# Subgap current of an NIS junction, derived twice

## Setting and conventions

I treat an aluminium contact on degenerately doped n-type silicon. The aluminium is the superconductor S, the silicon beyond the depletion layer is the normal electrode N, and the Schottky barrier is the insulator. S has a real, isotropic BCS pair potential $\Delta$, which I hold fixed. The electrons in N follow the Fermi function $f(E)=1/(\mathrm e^{E/kT}+1)$ at the temperature $T\equiv T_N$, which need not be the temperature of S.

The elementary charge is $e>0$, and I measure energies from the chemical potential of S. A bias $V$ raises the chemical potential of N to $eV$, and $I$ is $e$ times the net rate at which electrons pass from N to S. I write $G=dI/dV$, and $G_N$ for its value at $\Delta=0$. My abbreviations are

$$b=\frac{\Delta}{kT},\qquad w=\frac{eV}{kT},\qquad \eta=\mathrm e^{-(b-|w|)}.$$

Both routes lead to one difference of Fermi functions, which over a common denominator reads

$$D(E)=f(E-eV)-f(E+eV)=\frac{\sinh w}{\cosh(E/kT)+\cosh w}.\tag{1}$$

Since $\int_0^\infty f(E\mp eV)\,dE=kT\ln(1+\mathrm e^{\pm w})$, its area is $\int_0^\infty D\,dE=eV$.

For a level width $\Gamma=\gamma\Delta$ I define $z=E+i\Gamma$ and $\Omega=\sqrt{z^2-\Delta^2}$, taking the root with $\operatorname{Im}\Omega>0$. The case $\Gamma=0$ means the limit from positive $\Gamma$.

I want three results for an opaque barrier. The first is the current for $\gamma=0$ and $kT\ll\Delta-e|V|$:

$$I\simeq I_0=\frac{G_N}{e}\sqrt{2\pi\Delta kT}\;\mathrm e^{-\Delta/kT}\sinh\frac{eV}{kT}.\tag{2}$$

The second is the zero-bias conductance and, for $V>0$, the logarithmic slope under the same conditions:

$$\frac{G(0)}{G_N}\simeq\sqrt{\frac{2\pi\Delta}{kT}}\;\mathrm e^{-\Delta/kT},\qquad \frac{d\ln I}{dV}\simeq\frac{e}{kT}\coth\frac{eV}{kT}.\tag{3}$$

The slope becomes $e/kT_N$ when also $eV\gg kT$. The third is the Dynes density for $\gamma>0$ and the conductance floor that it sets:

$$n_\gamma(E)=\operatorname{Re}\frac{z}{\Omega},\qquad \lim_{T\to0}\frac{G(0)}{G_N}=n_0=\frac{\gamma}{\sqrt{1+\gamma^2}}.\tag{4}$$

## Route A: transition rates between eigenstates

### The current from the golden rule

I diagonalise the two electrodes separately and couple them by

$$H_T=\sum_{kq\sigma}\left(M\,c^\dagger_{k\sigma}d_{q\sigma}+\text{h.c.}\right),$$

where $c$ belongs to S and $d$ to N. I take $|M|^2$ and the normal-state densities of states per spin, $\nu_S$ and $\nu_N$, as constants. A level of S with normal-state energy $\xi$ has the BCS quasiparticle energy $E_\xi=\sqrt{\xi^2+\Delta^2}$. The Bogoliubov transformation writes its electron operator as a sum of a quasiparticle annihilator and a quasiparticle creator, with the weights

$$u_\xi^2=\tfrac12\left(1+\frac{\xi}{E_\xi}\right),\qquad v_\xi^2=\tfrac12\left(1-\frac{\xi}{E_\xi}\right).$$

An electron can therefore enter S in two ways. Let $p$ be the occupation of the quasiparticle state. With weight $u_\xi^2$, an electron of energy $E_\xi$ creates a quasiparticle, and the forward minus the backward occupation factor is

$$f(E_\xi-eV)(1-p)-[1-f(E_\xi-eV)]\,p=f(E_\xi-eV)-p.$$

With weight $v_\xi^2$, an electron of energy $-E_\xi$ removes a quasiparticle and forms a pair. Using $f(-x)=1-f(x)$, I find the net factor

$$f(-E_\xi-eV)\,p-[1-f(-E_\xi-eV)](1-p)=p-f(E_\xi+eV).$$

Fermi's golden rule, summed over both spins, gives

$$I=\frac{4\pi e}{\hbar}|M|^2\nu_N\nu_S\int_{-\infty}^{\infty}d\xi\,\Big\{u_\xi^2\,[f(E_\xi-eV)-p]+v_\xi^2\,[p-f(E_\xi+eV)]\Big\}.$$

I assume that the levels $\xi$ and $-\xi$ have the same occupation. The parts of $u_\xi^2$ and $v_\xi^2$ that are odd in $\xi$ then integrate to zero, each weight acts as $\tfrac12$, and $p$ cancels:

$$I=\frac{G_N}{e}\int_0^\infty D(E_\xi)\,d\xi,\qquad G_N=\frac{4\pi e^2}{\hbar}|M|^2\nu_N\nu_S.\tag{5}$$

The area of $D$ identifies the prefactor, because at $\Delta=0$ equation (5) reduces to $I=G_NV$. Since $p$ has dropped out, the temperature of S does not affect the current at given $\Delta$. Changing the variable from $\xi$ to $E$ gives

$$I=\frac{G_N}{e}\int_0^\infty n(E)\,D(E)\,dE,\tag{6}$$

with $n=E/\sqrt{E^2-\Delta^2}$ above the gap and $n=0$ inside it.

### Summing the thermal series

For $e|V|<\Delta$ both arguments $E_\xi\mp eV$ are positive, so I can expand each Fermi function as a geometric series:

$$D(E)=2\sum_{m=1}^\infty(-1)^{m+1}\,\mathrm e^{-mE/kT}\sinh mw.$$

I put $\xi=\Delta\sinh\theta$ in (5), so that $E_\xi=\Delta\cosh\theta$. Each term is then the modified Bessel integral $K_1(x)=\int_0^\infty\cosh\theta\;\mathrm e^{-x\cosh\theta}d\theta$, and

$$I=\frac{2G_N\Delta}{e}\sum_{m=1}^\infty(-1)^{m+1}K_1(mb)\sinh mw.\tag{7}$$

From $\cosh\theta\ge1$ I have $K_1((m+1)b)<\mathrm e^{-b}K_1(mb)$, and the addition theorem gives $\sinh((m+1)w)/\sinh mw\le2\cosh w$. Each term is thus smaller in magnitude than $2\eta$ times the one before. For $2\eta<1$ the alternating series differs from its first term by less than the fraction $2\eta$, and $kT\ll\Delta-e|V|$ makes this fraction small:

$$I\simeq\frac{2G_N\Delta}{e}K_1(b)\sinh w.$$

The same condition implies $b\gg1$, where

$$K_1(b)=\sqrt{\frac{\pi}{2b}}\;\mathrm e^{-b}\left[1+\frac{3}{8b}+O(b^{-2})\right].$$

With $2\Delta\sqrt{\pi/2b}=\sqrt{2\pi\Delta kT}$, the leading term is (2). Differentiating at $V=0$ gives $G(0)/G_N\simeq2bK_1(b)\simeq\sqrt{2\pi b}\;\mathrm e^{-b}$. The bias enters the first term of (7) through $\sinh w$ alone, so its logarithmic derivative is $(e/kT)\coth w$, free of $G_N$, of $\Delta$ and of the expansion of $K_1$. These are the two parts of (3).

### Broadened levels

I now replace each sharp level by a Lorentzian $L(E)=(\Gamma/\pi)/(E^2+\Gamma^2)$. The density of states for adding an electron, in units of $\nu_S$, becomes

$$n_\gamma(E)=\int_{-\infty}^\infty d\xi\,\left[u_\xi^2L(E-E_\xi)+v_\xi^2L(E+E_\xi)\right].$$

The odd parts of the weights drop out again. Writing $L(E\mp E_\xi)=-\pi^{-1}\operatorname{Im}(z\mp E_\xi)^{-1}$ and adding the two fractions, I get

$$n_\gamma(E)=-\frac1\pi\operatorname{Im}\int_{-\infty}^\infty\frac{z\,d\xi}{\Omega^2-\xi^2}=-\frac1\pi\operatorname{Im}\left(-\frac{i\pi z}{\Omega}\right)=\operatorname{Re}\frac z\Omega.$$

Here I closed the contour in the upper half plane, where my choice of root puts the pole $\xi=\Omega$.

I fill the broadened levels with a Fermi function $f_S$ centred on the chemical potential of S. The golden rule then gives $I=(G_N/e)\int_{-\infty}^\infty n_\gamma(E)[f(E-eV)-f_S(E)]\,dE$. Because $n_\gamma$ is even and $f_S(E)+f_S(-E)=1$, folding the integral onto $E>0$ removes $f_S$ and restores (6) with $n_\gamma$ in place of $n$. Its derivative at zero bias is

$$\frac{G(0)}{G_N}=\int_0^\infty\frac{n_\gamma(E)\,dE}{kT\,[1+\cosh(E/kT)]}.\tag{8}$$

The weight multiplying $n_\gamma$ has unit area and contracts onto $E=0$ as $T\to0$. For $\gamma>0$ the density is bounded and continuous, so the limit is

$$n_\gamma(0)=\frac{\Gamma}{\pi}\int_{-\infty}^\infty\frac{d\xi}{\xi^2+\Delta^2+\Gamma^2}=\frac{\gamma}{\sqrt{1+\gamma^2}},$$

which completes (4). In this route the floor is the sum of the Lorentzian tails of all levels at the centre of the gap.

At $T=0$ and $V>0$, $D$ equals 1 for $0<E<eV$ and vanishes above. Since $z/\Omega=d\Omega/dE$ and $\Omega$ is imaginary at $E=0$, the leakage current is

$$I=\frac{G_N}{e}\operatorname{Re}\Omega\big|_{E=eV}\simeq\frac{\gamma G_NV}{\sqrt{1-(eV/\Delta)^2}},\tag{9}$$

where the last form is the first order in $\Gamma$, for $\Gamma\ll\Delta-eV$.

## Route B: scattering of electron and hole waves

### Reflection at the pair potential

I start afresh from the Bogoliubov–de Gennes equations of the whole contact, with no tunnelling Hamiltonian and no density of states. The interface is flat, so each transverse mode is an independent one-dimensional channel. The pair potential steps from zero to $\Delta$ at $x=0$, just behind the barrier. In S I add the absorbing potential $-i\Gamma$ for electrons and holes alike, which replaces $E$ by $z$.

For $\Delta$ and $\Gamma$ much smaller than the Fermi energy of the metal, I linearise the dispersion about the Fermi momentum. The envelopes near $+k_F$ obey

$$-i\hbar v_F\,\psi_e'+\Delta\psi_h=z\psi_e,\qquad i\hbar v_F\,\psi_h'+\Delta\psi_e=z\psi_h.$$

A wave $\mathrm e^{i\kappa x}$ solves them if $(\hbar v_F\kappa)^2=z^2-\Delta^2$, and the one that decays into S has $\hbar v_F\kappa=\Omega$. By continuity at $x=0$, an incident electron returns as a hole with the Andreev amplitude

$$a=\frac{\psi_h}{\psi_e}=\frac{z-\Omega}{\Delta}=\frac{\Delta}{z+\Omega}.\tag{10}$$

Near $-k_F$ the derivative terms change sign, and the same steps give the same amplitude $a$ for a hole returning as an electron. From (10), $1/a+a=2z/\Delta$ and $1/a-a=2\Omega/\Delta$. The real part of $\Omega$ has the sign of $E$, so $|z+\Omega|>|z-\Omega|$ and $|a|<1$ for $\Gamma>0$.

### Adding the barrier

I describe the barrier, including the velocity mismatch between silicon and metal, by a unitary, symmetric scattering matrix independent of spin and energy. Its transmission amplitude is $t$, and its reflection amplitudes are $r$ from the silicon side and $r'$ from the metal side. I put $\tau=|t|^2$ and $\rho=1-\tau$. Holes see the complex conjugate amplitudes.

For a unit electron wave incident from N, let $A$ and $B$ be the electron and hole amplitudes that leave the barrier towards S. Each returns converted and multiplied by $a$, so

$$A=t+r'aB,\qquad B=r'^*aA,\qquad A=\frac{t}{1-\rho a^2}.$$

The waves going back into N are $r_{ee}=r+taB$ and $r_{he}=t^*aA$. Unitarity requires $rt^*+tr'^*=0$, hence $t^2r'^*=-r\tau$, and

$$r_{ee}=\frac{r\,(1-a^2)}{1-\rho a^2},\qquad r_{he}=\frac{\tau a}{1-\rho a^2}.\tag{11}$$

An incident hole has the same two reflection probabilities, $R_{ee}=|r_{ee}|^2$ and $R_{he}=|r_{he}|^2$.

### Counting the current in N

At energy $E>0$ the incoming electrons have the occupation $f_e=f(E-eV)$ and the incoming holes have $f_h=f(E+eV)$. I let S and its absorber emit electrons and holes with a common occupation $p$. By conservation of probability, the outgoing occupations are

$$f_e^{\rm out}=R_{ee}f_e+R_{he}f_h+(1-R_{ee}-R_{he})\,p$$

and the same expression with $f_e$ and $f_h$ exchanged. With spin, a channel carries the current $e/\pi\hbar$ per unit energy and unit occupation. In the net flow $(f_e-f_e^{\rm out})-(f_h-f_h^{\rm out})$ the terms in $p$ cancel, leaving

$$I=\frac{e}{\pi\hbar}\sum_{\rm channels}\int_0^\infty g(E)\,D(E)\,dE,\qquad g=1-R_{ee}+R_{he}.\tag{12}$$

On inserting (11), the numerator of $g$ is

$$|1-\rho a^2|^2-\rho|1-a^2|^2+\tau^2|a|^2=\tau\left(1+\tau|a|^2-\rho|a|^4\right),$$

which factorises to give

$$g=\tau\,\frac{(1+|a|^2)(1-\rho|a|^2)}{|1-\rho a^2|^2}.\tag{13}$$

In the normal state $a=0$, so $g=\tau$ and $G_N=(e^2/\pi\hbar)\sum\tau$. For an opaque barrier I let $\tau\to0$ at fixed $z$:

$$\frac g\tau\to\frac{1-|a|^4}{|1-a^2|^2}=\operatorname{Re}\frac{1+a^2}{1-a^2}=\operatorname{Re}\frac z\Omega.\tag{14}$$

The Dynes function has appeared as the sum of repeated reflections between barrier and pair potential. It is the same in every channel, so the sum over channels contributes the factor $G_N$ whatever the distribution of the small $\tau$.

### The thermal current from the threshold

For $\Gamma\to0$, the function (14) vanishes inside the gap and equals $E/\sqrt{E^2-\Delta^2}$ above it. I write (1) as

$$D=\frac{2\sinh w\;\mathrm e^{-E/kT}}{(1+\mathrm e^{w-E/kT})(1+\mathrm e^{-w-E/kT})}.$$

For $E\ge\Delta$ the denominator lies between 1 and $(1+\eta)^2$. In the remaining integral I remove the threshold singularity by setting $E=\Delta+kTs^2$:

$$\int_\Delta^\infty\frac{E\,\mathrm e^{-E/kT}\,dE}{\sqrt{E^2-\Delta^2}}=\sqrt{2\Delta kT}\;\mathrm e^{-b}\int_0^\infty\phi(s^2/b)\,\mathrm e^{-s^2}ds,\qquad \phi(y)=\frac{1+y}{\sqrt{1+y/2}}.$$

Squaring shows that $1\le\phi(y)\le1+3y/4$ for $y\ge0$. The Gaussian integrals of 1 and $s^2$ are $\sqrt\pi/2$ and $\sqrt\pi/4$. Setting $\phi=1$ and multiplying by $2\sinh w$ and $G_N/e$ therefore gives $I_0$, and the two inequalities enclose the current:

$$\frac{1}{(1+\eta)^2}<\frac{I}{I_0}<1+\frac{3}{8b}.\tag{15}$$

Both bounds tend to 1 for $kT\ll\Delta-e|V|$, which proves (2). They persist as $V\to0$, where $I/V\to G(0)$, and this proves the first part of (3).

For the slope I differentiate (1), obtaining $\partial\ln D/\partial w=\coth w-D$. For $V>0$ and $E\ge\Delta$, $0<D<f(E-eV)<\eta$. Averaging over energy with the positive integrand of (12) as weight gives

$$\coth w-\eta<\frac{kT}{e}\frac{d\ln I}{dV}<\coth w.\tag{16}$$

This proves the second part of (3). Since $\coth w-1=2/(\mathrm e^{2w}-1)$, the slope is $e/kT_N$ when the bias $eV$ lies several $kT$ above zero and several $kT$ below $\Delta$.

### The floor from the zero-energy amplitude

As $T\to0$, (12) gives $G(0)=(e^2/\pi\hbar)\sum g(0)$. At $E=0$ the amplitude (10) is $a=-i\sigma$, with $\sigma=\sqrt{1+\gamma^2}-\gamma$, and so

$$\frac{1-\sigma^2}{1+\sigma^2}=\frac{\gamma}{\sqrt{1+\gamma^2}}=n_0.$$

Substituting $a^2=-\sigma^2$ in (13) and eliminating $\sigma$, I find for any transmission

$$\frac{g(0)}{\tau}=\frac{2\,[2n_0+\tau(1-n_0)]}{[2-\tau(1-n_0)]^2}.\tag{17}$$

The limit $\tau\to0$ is $n_0$, which is (4).

This value is also a lower bound. The imaginary part of $1/a+a=2z/\Delta$ gives $2\gamma\le1/|a|-|a|$, so $|a|\le\sigma$ at every energy. The function (14) is at least $(1-|a|^2)/(1+|a|^2)$ and hence at least $n_0$. In the opaque limit $G(0)/G_N$ is an average of (14) with a positive weight, so no temperature brings it below $n_0$.

## What each route assumes

**Shared premises.** Both routes use a uniform mean-field $\Delta$ that does not depend on the current, elastic passage through the barrier, and a Fermi distribution in N. The whole bias drops across the barrier, whose properties are constant over the energies $\Delta$, $eV$ and $kT$. The Fermi energy of the silicon must lie far above these energies. Both take $\Gamma$ as an energy-independent input and leave its value undetermined.

**Route A.** I assumed the following.

- The transfer is treated to order $|M|^2$, so electrons cross one at a time.
- The matrix element and the normal densities of states are constant, which lets the parts odd in $\xi$ cancel.
- The levels $\xi$ and $-\xi$ are equally occupied, which removes $p$.
- The broadened line is a Lorentzian of half-width $\Gamma$, filled according to a Fermi function.

I made no assumption about the shape of the interface or the paths of the electrons. Having stopped at order $|M|^2$, this route supplies no criterion for how opaque the barrier must be.

**Route B.** I assumed the following.

- The channels are independent and coherent, and neither electrode scatters a wave back to the barrier except by Andreev reflection.
- The pair potential is a step, and the dispersion in S is linearised.
- The loss is a uniform potential $-i\Gamma$, under which an amplitude decays as $\mathrm e^{-\Gamma t/\hbar}$ in the time $t$; this decay has the Lorentzian spectrum of route A.
- S emits electrons and holes with equal occupation.

Equation (13) holds for any $\tau$, so within these premises it supplies the missing criterion. For small $\tau$ and $n_0$, (17) reduces to $n_0+\tau/2$, where the second term is the Andreev current that survives at $\Gamma=0$. The Dynes floor therefore requires $\tau\ll\gamma$. Above the gap at $\Gamma=0$ the amplitude $a$ is real, and (13) becomes

$$\frac g\tau=\frac{n}{1+\tau(n-1)/2}.$$

At $E=\Delta+kT$ the density is $n\simeq\sqrt{b/2}$, so the thermal law requires $\tau\sqrt b\ll1$. At zero bias it also requires $\tau/2$ and $n_0$ to be small compared with $\sqrt{2\pi b}\;\mathrm e^{-b}$.

## The premises in a model contact

I assume $\Delta$ = 0.2 meV, $\gamma$ = 0.0001, a barrier height $\Phi$ = 0.7 eV above the Fermi level, and a density $N_D$ = 2.0 × 10¹⁹ cm⁻³ of ionised donors. For the conduction band I assume 6 isotropic valleys of mass $m^*$ = 0.3 $m_e$. I take the compiled dielectric constant of silicon, $\varepsilon_r$ = 11.7 (Ioffe Institute, 300 K), and assume that it holds at low temperature. All numbers below belong to this model.

With $g_v$ valleys, the Fermi energy is $E_F=\hbar^2(3\pi^2N_D/g_v)^{2/3}/2m^*$ = 27.1 meV, or 136 times $\Delta$. In the depletion approximation the band edge at a distance $\ell$ from the metal is $U=(\Phi+E_F)(1-\ell/W)^2$, with $W=\sqrt{2\varepsilon_r\varepsilon_0(\Phi+E_F)/e^2N_D}$ = 6.86 nm. I model the transmission at normal incidence by the WKB factor $\tau_0=\mathrm e^{-S}$, integrating over the region $U>E_F$:

$$S=\frac2\hbar\int\sqrt{2m^*(U-E_F)}\,d\ell=\frac{\sqrt{\Phi(\Phi+E_F)}-E_F\operatorname{arsinh}\sqrt{\Phi/E_F}}{E_{00}}.$$

Here $E_{00}=(\hbar e/2)\sqrt{N_D/\varepsilon_r\varepsilon_0m^*}$ = 44.3 meV, and $\tau_0$ = 4.2 × 10⁻⁷. Oblique channels have less energy of normal motion and a smaller $\tau$. By (17), Andreev reflection thus raises the floor by at most the fraction 0.0021.

At fixed band edge, $\ln\tau_0$ grows with the electron energy at the rate $E_{00}^{-1}\operatorname{arsinh}\sqrt{\Phi/E_F}$, which amounts to 0.011 over an interval $\Delta$. It changes with the band bending at a rate below $1/E_{00}$, so a bias $\Delta/e$ shifts it by less than 0.0045. Both changes are small compared with 1, as the premise of a constant barrier requires.

The thermal conductance in (3) equals the floor $n_0$ at the crossover temperature 0.205 K. The table compares it with the integral (8), at fixed $\Delta$.

| $T$ (K) | $\sqrt{2\pi b}\;\mathrm e^{-b}$ | $G(0)/G_N$ from (8) |
|---|---|---|
| 0.05 | 1.18 × 10⁻¹⁹ | 1.00 × 10⁻⁴ |
| 0.15 | 1.88 × 10⁻⁶ | 1.04 × 10⁻⁴ |
| 0.3 | 0.00304 | 0.00330 |

At the lowest temperature the integral lies within one percent of the floor. At the highest, the thermal formula reproduces it to within a tenth.

For the thermometer I evaluate the reduced slope $(kT/e)\,d\ln I/dV$ from (6) at 0.15 K.

| $V$ (mV) | $\coth w$ | slope, $\gamma=0$ | slope, $\gamma$ = 0.0001 |
|---|---|---|---|
| 0.02 | 1.095 | 1.095 | 0.665 |
| 0.08 | 1.000 | 1.000 | 0.520 |
| 0.14 | 1.000 | 0.993 | 0.967 |

With broadening, the reduced slope is below 1 at all three biases, so reading the slope as $e/kT_N$ overestimates the temperature. The thermometer therefore needs a further condition: $I_0$ must be much larger than the leakage (9). Their ratio is 0.68 at the middle bias and 31 at the highest.

The plot compares the thermal current $I_0$ at 0.15 K with the zero-temperature leakage (9) as functions of the bias, for $\Delta$ = 0.2 meV and $\gamma$ = 0.0001. The leakage grows roughly in proportion to $V$ and is the larger current at low bias, while $I_0$ rises exponentially and overtakes it at 0.086 mV. The thermometer must be biased well above this crossing.

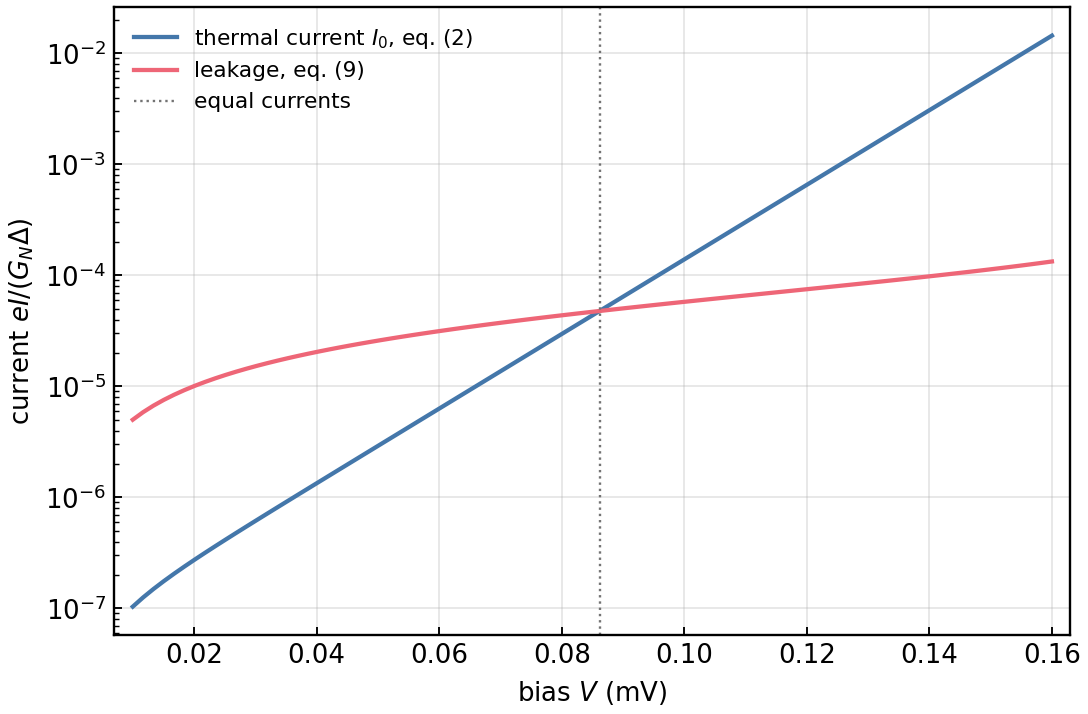

Where this condition holds and $eV\gg kT$, I replace $\sinh w$ by $\mathrm e^w/2$ and solve (2) for the voltage at fixed current:

$$eV=\Delta+kT\ln\frac{eI}{G_N\sqrt{\pi\Delta kT/2}},\qquad \left(\frac{\partial V}{\partial T}\right)_I=-\frac{\Delta-eV}{eT}-\frac{k}{2e}.$$

At 0.15 K and 0.14 mV, this formula for the unbroadened contact gives a response of −0.443 mV/K.